# Superfluorescence: sine-Gordon equation, Bessel growth, delay and ringing

## System and result

A cell of length $L$ and cross-section $A$ holds $N\gg1$ identical two-level molecules at uniform density $n=N/(AL)$. The transition $|e\rangle\to|g\rangle$ has angular frequency $\omega$ and a real dipole matrix element $d$ along the polarisation of the light. Units are SI. Both derivations start from four premises:

1. The light is a resonant, linearly polarised plane wave of cross-section $A$ that travels towards $+z$, without backward wave, diffraction or loss.
2. The molecules are at rest. They neither dephase nor decay into other modes.
3. Each molecule is prepared at $\tau=0$, where $\tau=t-z/c$ is the retarded time. No coherent field enters at $z=0$.
4. The rotating-wave approximation holds, and envelopes vary slowly on the scales $1/\omega$ and $c/\omega$.

The Bloch angle $\theta$ is measured from the upper state, so the inversion is $\cos\theta$ and the ground-state probability is $\sin^2(\theta/2)$. We define

$$\frac1{\tau_R}=\frac{nL\omega d^2}{2\varepsilon_0\hbar c},\qquad x=\frac zL,\qquad s=\frac{\tau}{\tau_R},\qquad q=2\sqrt{xs}=2\sqrt{\frac{z\tau}{L\tau_R}}. \tag{1}$$

The angle obeys the sine-Gordon equation

$$\frac{\partial^2\theta}{\partial z\,\partial\tau}=\frac{\sin\theta}{L\tau_R}. \tag{2}$$

For a uniform initial tilt $0<\theta_0<\pi$ this reduces to

$$\theta''+\frac{\theta'}{q}=\sin\theta,\qquad \theta(0)=\theta_0,\quad\theta'(0)=0, \tag{3}$$

where a prime on an angle means $d/dq$. Small angles grow as $\theta_0I_0(q)$. Here $I_\nu$ are modified Bessel functions, and $J_\nu$ and $Y_\nu$ are the ordinary ones.

We define the **delay** $\tau_D$ as the retarded time at which the angle of the linearised theory reaches 1 at the exit $z=L$. For an inverted cell with vacuum input and large $N$,

$$\tau_D\simeq\frac{\tau_R}{4}\left[\ln\sqrt{2\pi N}\right]^2. \tag{4}$$

Later $\theta$ oscillates about $\pi$, and the output breaks into a train of lobes called Burnham–Chiao ringing.

## Route A: classical wave equation and scaling symmetry

### A1. Molecules

Write the field as $E=\mathcal E(z,\tau)\cos\omega\tau$ with real $\mathcal E$, and let $\Omega=d\mathcal E/\hbar$. With $\sigma=|g\rangle\langle e|$, the rotating-frame Hamiltonian is $-\tfrac12\hbar\Omega(\sigma+\sigma^\dagger)$. The Schrödinger equation is solved by

$$|\psi\rangle=\cos\frac\theta2\,|e\rangle+i\sin\frac\theta2\,|g\rangle,\qquad \frac{\partial\theta}{\partial\tau}=\Omega. \tag{5}$$

Restoring the phase $e^{-i\omega\tau}$ of $|e\rangle$ gives the polarisation $P=nd\langle\sigma+\sigma^\dagger\rangle=-nd\sin\theta\,\sin\omega\tau$.

### A2. Field

In the variables $z$ and $\tau$ the wave equation reads

$$\left(\partial_z^2-\frac2c\,\partial_z\partial_\tau\right)E=\frac{1}{\varepsilon_0c^2}\,\partial_\tau^2P .$$

For slow envelopes the left side is $(2\omega/c)\,\partial_z\mathcal E\,\sin\omega\tau$ and the right side is $(\omega^2nd/\varepsilon_0c^2)\sin\theta\,\sin\omega\tau$. Hence

$$\frac{\partial\Omega}{\partial z}=\frac{n\omega d^2}{2\varepsilon_0\hbar c}\,\sin\theta=\frac{\sin\theta}{L\tau_R}.$$

Inserting $\Omega=\partial_\tau\theta$ gives (2).

### A3. Reduction to one variable

The preparation sets $\theta(z,0)=\theta_0$. No field enters, so $\theta(0,\tau)=\theta_0$ as well. These are data on the two characteristics of (2). Because $\sin\theta$ is Lipschitz continuous, this Goursat problem has a unique solution.

The map $z\to az$, $\tau\to\tau/a$ with $a>0$ changes neither the equation nor the data. The unique solution is therefore invariant under it and depends on the product $z\tau$, that is, on $q$. With $\partial_zq=q/2z$, $\partial_\tau q=q/2\tau$ and $\partial_z\partial_\tau q=q/4z\tau$,

$$\partial_z\partial_\tau\theta=\frac{q^2}{4z\tau}\left(\theta''+\frac{\theta'}q\right)=\frac1{L\tau_R}\left(\theta''+\frac{\theta'}q\right).$$

This turns (2) into (3), and regularity at $q=0$ requires $\theta'(0)=0$.

At the exit $\Omega=2\theta'/(q\tau_R)$, so the emitted photon flux is

$$\Phi=\frac{A\varepsilon_0c\,\mathcal E^2}{2\hbar\omega}=\frac{N\tau_R}{4}\,\Omega^2=\frac{N}{\tau_R}\,\frac{\theta'^2}{q^2}. \tag{6}$$

### A4. Growth and delay

For $\theta\ll1$, equation (3) becomes the modified Bessel equation of order zero. Its regular solution is

$$\theta=\theta_0I_0(q)\simeq\theta_0\,\frac{e^q}{\sqrt{2\pi q}}, \tag{7}$$

where the second form holds for $q\gg1$.

An untilted cell stays at $\theta=0$ in this theory, so the seed must be supplied as a premise. Since $I_0'(q)\to q/2$ at small $q$, equation (6) gives the initial flux $N\theta_0^2/4\tau_R$. We set this to one photon per $\tau_R$, which means $\theta_0=2/\sqrt N$.

The condition $\theta_0I_0(q_A)=1$ then gives

$$q_A=\ln\sqrt{2\pi N}+\tfrac12\ln\frac{q_A}{4}+O(1/q_A). \tag{8}$$

The second term grows as $\ln\ln N$, so its ratio to the first tends to zero as $N\to\infty$. At the exit $\tau=\tau_Rq^2/4$, and the first term gives (4).

### A5. Ringing

Equation (3) describes a pendulum released near its top, with friction coefficient $1/q$. Its energy obeys

$$W=\tfrac12\theta'^2+\cos\theta,\qquad \frac{dW}{dq}=-\frac{\theta'^2}{q}\le0 .$$

Since $W\le\cos\theta_0$, the angle stays between $\theta_0$ and $2\pi-\theta_0$. Suppose $W$ tended to a limit above $-1$. The motion would approach a swing of fixed amplitude, $\theta'^2$ would have a positive mean, and $\int\theta'^2\,dq/q$ would diverge. That contradicts $W\ge-1$, so $\theta\to\pi$.

Put $\theta=\pi+\delta$. To first order in $\delta$ we have $\delta''+\delta'/q+\delta=0$, and therefore

$$\delta=C_1J_0(q)+C_2Y_0(q)\simeq\frac{C}{\sqrt q}\cos(q-\varphi)\qquad(q\gg1), \tag{9}$$

where $C_1$, $C_2$, $C$ and $\varphi$ are integration constants of the linearised equation. To this order in $\delta$, equation (6) gives $\Phi\propto q^{-3}\sin^2(q-\varphi)$ at large $q$. The lobes thus decay as $\tau^{-3/2}$, and their zeros are $\pi$ apart in $q$. In this regime a zero at time $\tau$ is followed by the next after

$$\Delta\tau=\pi\sqrt{\tau\tau_R}+\frac{\pi^2}{4}\tau_R. \tag{10}$$

## Route B: quantised field and a series in scattering orders

### B1. A one-way chain of emitters

Quantise the forward wave in a length $\ell$. Each mode couples to a molecule with the rate $g_0=d\sqrt{\omega/(2\varepsilon_0\hbar A\ell)}$, and there are $\ell/2\pi c$ modes per unit angular frequency. Fermi's golden rule gives the emission rate of one molecule into this wave:

$$\gamma=2\pi g_0^2\,\frac{\ell}{2\pi c}=\frac{\omega d^2}{2\varepsilon_0\hbar cA}=\frac1{N\tau_R}. \tag{11}$$

A fully inverted cell in vacuum therefore starts by emitting $N\gamma=1/\tau_R$ photons per unit time.

Take the coupling to be flat in frequency (Markov approximation). The field is then an operator $b$ with $[b(\tau),b^\dagger(\tau')]=\delta(\tau-\tau')$ and photon flux $b^\dagger b$. Number the molecules along $z$, and let $\sigma_j$ be the lowering operator and $\sigma_j^z$ the inversion of molecule $j$. We choose the phase of $b$ so that the interaction is

$$H=i\hbar\sqrt\gamma\sum_j\left[b^\dagger(z_j)\,\sigma_j-\sigma_j^\dagger\,b(z_j)\right].$$

The field jumps by $\sqrt\gamma\,\sigma_j$ at molecule $j$, and $b(z_j)$ is the mean of its values on the two sides. With $b_j$ the field incident on that molecule and $b_{\rm in}$ the field entering the cell, the Heisenberg equations are

$$b_j=b_{\rm in}+\sqrt\gamma\sum_{l<j}\sigma_l,\qquad \dot\sigma_j=\sqrt\gamma\,\sigma_j^zb_j-\frac\gamma2\sigma_j, \tag{12}$$

$$\dot\sigma_j^z=-2\sqrt\gamma\left(b_j^\dagger\sigma_j+\sigma_j^\dagger b_j\right)-\gamma\left(1+\sigma_j^z\right).$$

A dot means $d/d\tau$. We consider times with $\gamma\tau=s/N\ll1$ and drop the last term of each equation of motion, which describes a molecule acting on itself.

### B2. Integral equation and its iteration

Factorise products of field and molecule averages, and set $\langle\sigma_j\rangle=\tfrac12\sin\theta_j$, $\langle\sigma_j^z\rangle=\cos\theta_j$ and $\langle b_{\rm in}\rangle=0$. Both equations of motion then give

$$\dot\theta_j=2\sqrt\gamma\,\langle b_j\rangle=\gamma\sum_{l<j}\sin\theta_l .$$

For large $N$ the sum becomes $N\int_0^xdx'$. Integrating in time from a uniform tilt gives

$$\theta(x,s)=\theta_0+\int_0^xdx'\int_0^sds'\,\sin\theta(x',s'). \tag{13}$$

The mixed derivative of (13) is (2).

Solve (13) by iteration from the constant $\theta_0$. Each pass adds one order of scattering by upstream molecules. With $u=xs$, any continuous function $f$ satisfies

$$\int_0^xdx'\int_0^sds'\,f(x's')=\int_0^u\frac{dv}{v}\int_0^vf(w)\,dw. \tag{14}$$

Every iterate is therefore a function of $u$. The operation (14) maps $u^m$ to $u^{m+1}/(m+1)^2$. Because $\lvert\sin a-\sin b\rvert\le\lvert a-b\rvert$ for real $a$ and $b$, the $m$-th correction is bounded by $u^m/(m!)^2$, and the iteration converges for every $u$. The limit obeys

$$u\frac{d\theta}{du}=\int_0^u\sin\theta\,dw,\qquad \frac{d}{du}\left(u\frac{d\theta}{du}\right)=\sin\theta. \tag{15}$$

Substituting $u=q^2/4$ gives (3).

For small angles, replace $\sin\theta$ by $\theta$ in (13). The scattering orders then sum to

$$\theta=\theta_0\sum_{m=0}^\infty\frac{u^m}{(m!)^2}=\theta_0I_0(2\sqrt u), \tag{16}$$

which is the Bessel growth law.

### B3. Delay from the field fluctuations

Return to the operator equations (12) and start from full inversion, without a tilt. While few molecules have decayed we replace $\sigma_j^z$ by 1, which gives

$$\partial_\tau\sigma(x,\tau)=\sqrt\gamma\,b_{\rm in}(\tau)+\frac1{\tau_R}\int_0^x\sigma(x',\tau)\,dx' .$$

An impulse of $b_{\rm in}$ at time $\tau'=s'\tau_R$ displaces all the $\sigma(x)$ equally, and this displacement grows by the series (16). Superposition gives

$$\sigma(x,\tau)=\tilde\sigma+\sqrt\gamma\int_0^\tau I_0\!\left(2\sqrt{x(s-s')}\right)b_{\rm in}(\tau')\,d\tau',$$

where $\tilde\sigma$ is a linear combination of the initial operators $\sigma_l(0)$.

The ground-state probability is $p=\langle\sigma\sigma^\dagger\rangle$. Since $\tilde\sigma^\dagger$ annihilates the fully inverted state, the terms containing $\tilde\sigma$ or $\tilde\sigma^\dagger$ vanish. Let the input be uncorrelated with the molecules and hold $\bar n$ thermal photons per mode, so that $\langle b_{\rm in}(\tau)b_{\rm in}^\dagger(\tau')\rangle=(1+\bar n)\,\delta(\tau-\tau')$. Then

$$p=\frac{1+\bar n}{N}\int_0^sI_0^2\!\left(2\sqrt{xs'}\right)ds'=\frac{1+\bar n}{N}\,s\left[I_0^2(q)-I_1^2(q)\right].$$

The integral follows from $\frac{d}{dq}\left[q^2(I_0^2-I_1^2)\right]=2qI_0^2$.

For small angles $p=\theta^2/4$, so we define $\theta_{\rm rms}^2=4p$. At the exit $s=q^2/4$. For large $q$, the functions $I_0$ and $I_1$ are $e^q/\sqrt{2\pi q}$ times $1+1/(8q)+\dots$ and $1-3/(8q)+\dots$ respectively. Thus $I_0^2-I_1^2\simeq e^{2q}/(2\pi q^2)$, and

$$\theta_{\rm rms}^2=\frac{1+\bar n}{N}\,q^2\left[I_0^2(q)-I_1^2(q)\right]\simeq\frac{(1+\bar n)\,e^{2q}}{2\pi N}. \tag{17}$$

Setting $\theta_{\rm rms}=1$ gives

$$q_B\simeq\ln\sqrt{\frac{2\pi N}{1+\bar n}},\qquad \tau_D=\frac{\tau_R}{4}\,q_B^2. \tag{18}$$

For vacuum input this is (4), including the factor $2\pi$.

### B4. Ringing

While $0<\theta<\pi$, the integral in (15) is positive and increasing. The angle therefore grows at least as fast as $\ln u$ and reaches $\pi$ at a finite $u$, with positive slope. The upstream molecules are still radiating at that moment, and their field drives the local molecule through the ground state and re-excites it.

For small $\delta=\theta-\pi$, equation (15) becomes

$$\frac{d}{du}\left(u\frac{d\delta}{du}\right)=-\delta .$$

A power series $\sum_m c_mu^m$ requires $(m+1)^2c_{m+1}=-c_m$. The orders now alternate in sign and sum to

$$\sum_{m=0}^\infty\frac{(-u)^m}{(m!)^2}=J_0(2\sqrt u).$$

The indicial equation has a double root at zero, so the second solution is the logarithmic partner $Y_0(2\sqrt u)$. Together they give (9). The coherent flux $\langle b\rangle^2=\dot\theta^2/4\gamma$ equals (6), so the lobe spacing (10) follows as well.

## What each route assumes

Both routes use premises 1–4, a continuum of molecules and the same definition of the delay. Their further premises differ.

| | Route A | Route B |
|---|---|---|
| Field | Classical, with a real envelope | Quantised, with Markov coupling |
| Molecules | One pure state per position | Operators, with self-action dropped for $\gamma\tau\ll1$ |
| Equation (2) | Classical field driven by the mean polarisation | Averages factorised |
| Equation (3) | Uniform tilt, with uniqueness and scaling | Uniform tilt, with convergent iteration |
| Start of the emission | Assumed tilt $\theta_0=2/\sqrt N$ | Full inversion, with vacuum or thermal input |
| Delay | Linear law, $q\gg1$, $\ln\ln N$ term dropped | $\sigma^z$ replaced by 1, $q\gg1$ |
| Ringing | Approach to $\pi$ derived, then first order in $\delta$ | Overshoot derived, small $\delta$ assumed |

The initial flux that route A assumes is derived in route B by (11). Equal initial fluxes do not give equal delays, however. By (7) and (17) with $\bar n=0$, the ratio $\theta^2/\theta_{\rm rms}^2$ approaches $4/q$ at large $q$, which accounts for the second term of (8). The uniform tilt that reproduces the vacuum delay of route B is $\theta_0\simeq\sqrt{q_B/N}$.

## A model far-infrared cell

We model a CH₃F cell as a two-level gas with assumed parameters, so the results belong to the model and not to the molecule. The assumed values are a wavelength $2\pi c/\omega$ of 0.5 mm, a dipole $d$ of 1 D, a length $L$ of 1 m, a cross-section $A$ of 5 cm² and an inverted density $n$ of 10¹³ cm⁻³.

These give $N$ = 5.00 × 10¹⁵ and $\tau_R$ = 1.34 ns. The ratios $\omega\tau_R$ = 5030 and $\omega L/c$ = 1.26 × 10⁴ are large, as premise 4 requires. At the delay (4), $\gamma\tau_D$ = 1.8 × 10⁻¹⁴, which meets the condition of B1. Thermal input at 300 K has $\bar n=1/(e^{\hbar\omega/k_BT}-1)$ = 9.93.

| Condition | $q$ at the exit | Delay (ns) |
|---|---|---|
| Closed form (4) | 18.99 | 120.5 |
| Route A, root of $\theta_0I_0(q)=1$ | 19.79 | 130.7 |
| Route B, Bessel form of (17), vacuum | 18.99 | 120.4 |
| Route B, Bessel form of (17), thermal | 17.79 | 105.7 |

The tilt assumed in route A gives a delay 8.5 % longer than (4). Thermal input shortens the delay of route B by 12 %.

The three angles grow at nearly the same rate but reach 1 at different times: route B with thermal input first, route B with vacuum input at the closed-form delay (4), and route A last. The curves show $\theta_0I_0(q)$ and the Bessel form of $\theta_{\rm rms}$ in (17) against the retarded time at the exit, for $N$ = 5.00 × 10¹⁵, $\tau_R$ = 1.34 ns and, with thermal input, $\bar n$ = 9.93. They belong to the linearised theory, so near and above 1 they serve only to define the delay.

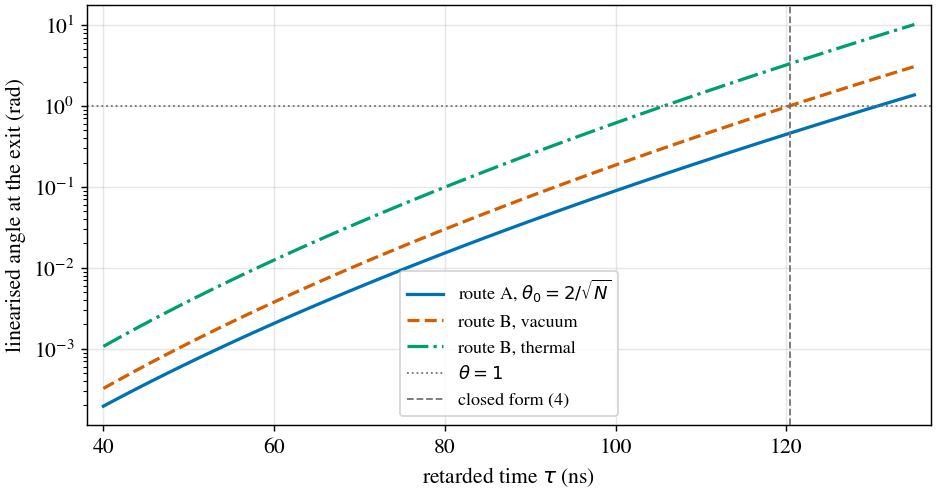

The ringing can be isolated by preparing the same cell at $\theta_0=\pi-\epsilon$ with $\epsilon\ll1$. Equation (9) then holds in its Bessel form from the start, and regularity at $q=0$ removes $Y_0$. This leaves $\delta=-\epsilon J_0(q)$ and $\Phi=N\epsilon^2J_1^2(q)/(q^2\tau_R)$. The output first vanishes at the first positive zero of $J_1$, $q$ = 3.83, which is 4.90 ns after the preparation.